# Half-quantum polarisation and the switchable polarisation of a LaAlO₃ film on SrTiO₃ (001)

## The exercise and its conventions

A LaAlO₃ film grows coherently on SrTiO₃ (001). Its in-plane lattice constant is that of the substrate, $a$ = 3.905 Å (compiled room-temperature value, Zhang 2017). The $z$ axis points from the substrate into the film, and $e>0$ is the elementary charge.

The film is a model with these premises:

- The film cell is tetragonal, with an assumed height $c$ = 3.8 Å. Planes of LaO and AlO₂ alternate at a spacing $c/2$.
- The valence electrons are described by Wannier functions. Grouped with the ions, they give La³⁺, Al³⁺ and O²⁻, and the charge of each group is centred on its ion.
- In the polar states every Al ion is displaced along $z$ by $+u$ ("up") or $-u$ ("down"), with an assumed $u$ = 0.1 Å. The electron groups move rigidly with their ions.
- The substrate ends in a TiO₂ plane, and the film consists of whole cells that begin with LaO.
- Free charge at the interface, with the opposite charge at a top contact, keeps the macroscopic field in the film at zero. The field in the substrate is zero too.

The polar displacement and the results that depend on it belong to this model.

Three quantities are wanted: the switchable polarisation $P_s$, the charge per area that flows on switching, and the free interface charge $\sigma_f$ in each state.

The formal polarisation along $z$ is the dipole moment of the charges in one neutral cell, divided by the cell volume:

$$P_z=\frac{e}{a^2c}\sum_i Z_i z_i .$$

It is convenient to write $P_z=x\,e/a^2$, where $x$ is a pure number, and to set $p=3u/c$.

## A wrong attempt

**This attempt is wrong. Try to find the first faulty line.**

**W1.** Take a cell that begins with the AlO₂ plane. The two oxygen ions of that plane are at $c/2$, the Al ion is at $c/2+u$, and the LaO plane, of net charge $+e$, is at $c$. Then

$$x_{\text{up}}=3\left(\frac12+\frac uc\right)-4\cdot\frac12+1=\frac12+p .$$

**W2.** The spontaneous polarisation is the polarisation of the polar state, so

$$P_s=P_{\text{up}}=\frac{e}{2a^2}+\frac{3eu}{a^2c}.$$

This gives $P_s$ = 0.608 C/m².

**W3.** The down state is the inverted up state, so $P_{\text{down}}=-P_{\text{up}}$. Switching moves a charge $2P_s$ = 1.22 C/m².

**W4.** SrTiO₃ has zero formal polarisation. The free interface charge is therefore $\sigma_f=+P_s$ in the up state and $-P_s$ in the down state. The interface changes from holes to electrons when the film switches.

> **Stop and predict.** Let $u$ go to zero in W3. What charge should flow between the two states, and what charge does the attempt give?

## The symptom

At $u=0$ the up and down states are the same crystal. No ion moves between them, so no charge flows. The attempt gives instead

$$\lim_{u\to0}2P_s=\frac{e}{a^2},$$

which is 1.05 C/m². A charge of one electron per surface cell would flow while nothing moves.

A second symptom appears when the cell is chosen differently. Let the cell begin with LaO at $z=0$, and leave the AlO₂ plane where it was. The LaO plane now contributes nothing to the sum, and

$$x_{\text{up}}=3\left(\frac12+\frac uc\right)-4\cdot\frac12=-\frac12+p .$$

The crystal is the same, yet the reasoning of W2 would now give a polarisation of a different magnitude. A switching charge cannot depend on how the crystal is divided into cells.

## The faulty lines

The first faulty line is W2. It measures the switchable polarisation from the number zero. The switchable polarisation is a change, and it has to be measured from the centrosymmetric reference at $u=0$, with the same ions in the cell:

$$P_s=P_z(u)-P_z(0).$$

In the cell of W1 the reference has $x=\frac12$. The attempt has added this half quantum to the switchable part $p$.

W3 has an error of its own. Inversion does turn the up state into the down state, but it also changes which ions the cell contains. The relation $P_{\text{down}}=-P_{\text{up}}$ therefore holds modulo a quantum, and the next section derives that quantum.

W4 has an error of its own too. It equates the free interface charge with the switchable polarisation. With the mended $P_s$ it would give $+p$ and $-p$ elementary charges per surface cell, whereas Step 5 derives $-\frac12+p$ and $-\frac12-p$ from Gauss's law.

## The mended derivation

### Step 1. The polarisation is a set of values

Replace one ion in the cell by its periodic copy a height $nc$ further up, with $n$ an integer. The crystal is unchanged. The sum changes by $Z_i nc$, and the polarisation changes by

$$\Delta P_z=\frac{e}{a^2c}\,Z_i nc=nZ_i\,\frac{e}{a^2}.$$

Since $nZ_i$ is an integer, values of $P_z$ are compared modulo the quantum $e/a^2$. The height $c$ has cancelled, so the in-plane lattice constant sets the quantum of the film.

> **Stop and predict.** A crystal with an inversion centre must have the same set of values as its mirror image through that centre. Does this force $P_z=0$?

### Step 2. Inversion allows two answers

Inversion reverses every position and so takes $x$ to $-x$. If the crystal is unchanged, both numbers describe the same set:

$$x=-x+n\quad\Rightarrow\quad x=\frac n2 .$$

Modulo 1 there are two solutions, $x=0$ and $x=\frac12$. Inversion symmetry therefore allows a formal polarisation of zero or of half a quantum. The charges of the ions decide between them.

### Step 3. The charge of the B ion decides

Take an undistorted perovskite ABO₃ with $Z_A+Z_B=6$. Put the A ion and one oxygen ion at $z=0$, and the B ion and two oxygen ions at $z=c/2$. Then

$$x=\frac{Z_B}{2}-2 .$$

An even $Z_B$ gives an integer, and an odd $Z_B$ gives a half-integer.

| Valences A–B | $Z_B$ | $x$ in this cell | $x$ modulo 1 |
|---|---|---|---|
| I–V | 5 | $+\frac12$ | $\frac12$ |
| II–IV | 4 | $0$ | $0$ |
| III–III | 3 | $-\frac12$ | $\frac12$ |

For a cubic crystal $c=a$, and the result reads: a III–III or I–V perovskite has $e/(2a^2)$ along [001] modulo $e/a^2$, while a II–IV perovskite has zero. The values $+\frac12$ and $-\frac12$ differ by one quantum, so they belong to the same set and give the undistorted crystal no preferred direction.

For LaAlO₃ with the in-plane lattice constant of SrTiO₃, half a quantum is 0.525 C/m².

> **Stop and predict.** The reference has half a quantum. Now move the Al ions up by $u$. How much of that half quantum takes part in switching?

### Step 4. The reference cancels in the switching charge

Keep the cell that begins with LaO and follow the same ions from one state to the other. With a displacement $w$ between $-u$ and $+u$,

$$x(w)=-\frac12+\frac{3w}{c}.$$

The switchable polarisation is the change from the reference:

$$P_s=P_z(u)-P_z(0)=\frac{3eu}{a^2c}.$$

The half quantum has dropped out. In the cell of W1 the constant is $+\frac12$ instead of $-\frac12$, and it drops out in the same way. The value is $P_s$ = 0.0829 C/m², and switching from down to up moves

$$P_z(u)-P_z(-u)=2P_s ,$$

which is 0.166 C/m².

This charge can be counted without any polarisation. Draw a horizontal plane at height $y$ in the cell. During switching, an Al ion passes through the plane if $y$ lies between $c/2-u$ and $c/2+u$, and it then carries $3e$ through an area $a^2$. The average over all heights in the cell is

$$\frac1c\int_{c/2-u}^{c/2+u}\frac{3e}{a^2}\,dy=\frac{6eu}{a^2c}=2P_s .$$

The count agrees with the mended result, and it vanishes at $u=0$ as the symptom demanded.

The relation used in W3 can now be put right. The inverted up state has $x=\frac12-p$, and the down state in the LaO-first cell has $x=-\frac12-p$. The two numbers differ by 1. They describe the same crystal, but subtracting numbers from different branches adds a false quantum to the switching charge.

The plot below shows $x(w)$ for the two choices of cell, with the cell height fixed at $c$ = 3.8 Å and $w$ running from $-u$ to $+u$. Along either line $x$ rises by the same $2p$ = 0.158, which is the switching charge in units of $e/a^2$. Going from the down state on the lower line to the up state on the upper line adds the vertical distance between the lines, one full quantum.

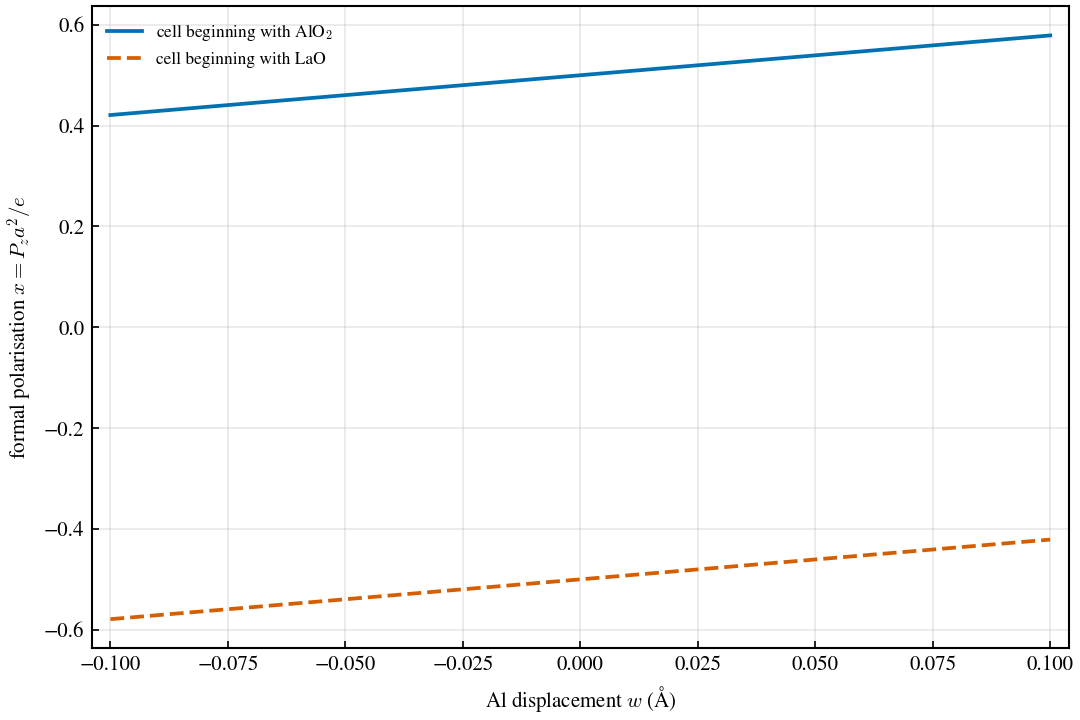

> **Stop and predict.** The half quantum plays no part in switching. Where in the stack does it have an effect?

### Step 5. The half quantum appears at the interface

Let the free charge at the interface be $\sigma_f=s\,e/a^2$. Gauss's law gives the plane-averaged field in the first film cell, starting from zero field in the substrate. The SrO and TiO₂ planes of the undistorted substrate are neutral and add nothing.

For the up state, in units of $e/(\varepsilon_0a^2)$:

- Between $z=0$ and $c/2$, above the LaO plane of charge $+e$ per cell, the field is $s+1$.
- Between $c/2$ and $c/2+u$, above the two oxygen ions, it is $s+1-4=s-3$.
- Between $c/2+u$ and $c$, above the Al ion, it is $s-3+3=s$.

The macroscopic field is the average over the cell:

$$\frac{s+1}{2}+(s-3)\frac uc+s\left(\frac12-\frac uc\right)=s+\frac12-\frac{3u}{c}.$$

It has to vanish, so

$$s_{\text{up}}=-\frac12+p .$$

In the down state the Al ion lies below its oxygen plane. The three fields are then $s+1$, $s+4$ and $s$, and the same average gives

$$s_{\text{down}}=-\frac12-p .$$

Both results equal $x$ for the LaO-first cell. Since the substrate has $x=0$ in whole SrO–TiO₂ cells, this is the difference rule

$$\sigma_f=P_{\text{film}}-P_{\text{substrate}},$$

with each polarisation calculated from the cells that build up the actual stack.

For the undistorted film, $p=0$ and $\sigma_f=-e/(2a^2)$. The ideal interface holds half an electron per surface cell, or 3.28 × 10¹⁴ electrons per cm². The bound charge that these electrons compensate is $+e/(2a^2)$.

The polar displacement shifts this number up or down. In elementary charges per surface cell, the free charge is −0.421 in the up state and −0.579 in the down state. Electrons compensate the interface in both states. The mean of the two charges is the half quantum, and their difference is the switching charge $2P_s$.

> **Stop and predict.** W4 found $s=+\left(\frac12+p\right)$ for the up state. Is there a stack for which this number is right?

### Step 6. The termination selects the branch

Let the substrate end in SrO and let the film begin with AlO₂. The film cell now has its two oxygen ions at $0$, the Al ion at $u$ and the LaO plane at $c/2$. The average field in the up state is

$$(s-4)\frac uc+(s-1)\left(\frac12-\frac uc\right)+\frac s2=s-\frac12-\frac{3u}{c},$$

and zero field requires $s=+\frac12+p$. The number in W4 belongs to this other interface, which is compensated by holes.

The two interfaces differ by one quantum in $\sigma_f$. The bulk fixes the interface charge modulo $e/a^2$, and the sequence of planes selects the value. Switching the film leaves the sequence of planes as it is, so it cannot carry the interface from one branch to the other.

## The size of the error

The slip in W2 adds $e/(2a^2)$ to $P_s$ and twice as much to the switching charge. For the film on SrTiO₃:

| Quantity | Wrong attempt | Mended | Error |
|---|---|---|---|
| $P_s$ (C/m²) | 0.608 | 0.0829 | 0.525 |
| Switching charge (C/m²) | 1.22 | 0.166 | 1.05 |
| Free charge per cell, up ($e$) | 0.579 | −0.421 | 1 |
| Free charge per cell, down ($e$) | −0.579 | −0.579 | 0 |

The wrong polarisation is larger than the mended one by the factor

$$\frac{e/(2a^2)+P_s}{P_s}=1+\frac{c}{6u},$$

which is 7.33 for the assumed displacement. The factor grows without limit as $u$ goes to zero, because the added term does not depend on $u$.

The last row of the table shows why a single check can miss the errors. The wrong attempt obtains the correct interface charge in the down state, where $-P_{\text{up}}$ falls on the branch of the LaO-first stack. The up state is wrong by a full electron per surface cell.

## Try it on two other films

**A II–IV film.** Displace the B ion of charge $+4e$ by $u$, and start the film with the AO plane. What does the reasoning of W2 give?

*Answer.* The reference has $x=0$, and the polar state has $x=4u/c$. Both planes of the undistorted film are neutral, so a cell that begins with BO₂ gives the same number. W2 then returns the correct $P_s=4eu/(a^2c)$. Its slip stays hidden because there is no half quantum to add.

**A I–V film.** Start the film with the AO plane on TiO₂-terminated SrTiO₃, and displace the B ion of charge $+5e$ by $u$. Predict $P_s$ and the interface charge of the undistorted film.

*Answer.* The AO plane has charge $-e$ per cell and the BO₂ plane has $+e$. In the undistorted film the field is $s-1$ in the lower half of the cell and $s$ in the upper half. Its average $s-\frac12$ vanishes for $s=+\frac12$, so the interface needs half a hole per surface cell. The displacement adds $5u/c$ to $x$, and the switchable polarisation is $P_s=5eu/(a^2c)$. The half quantum again sets the interface charge and cancels in the switching charge.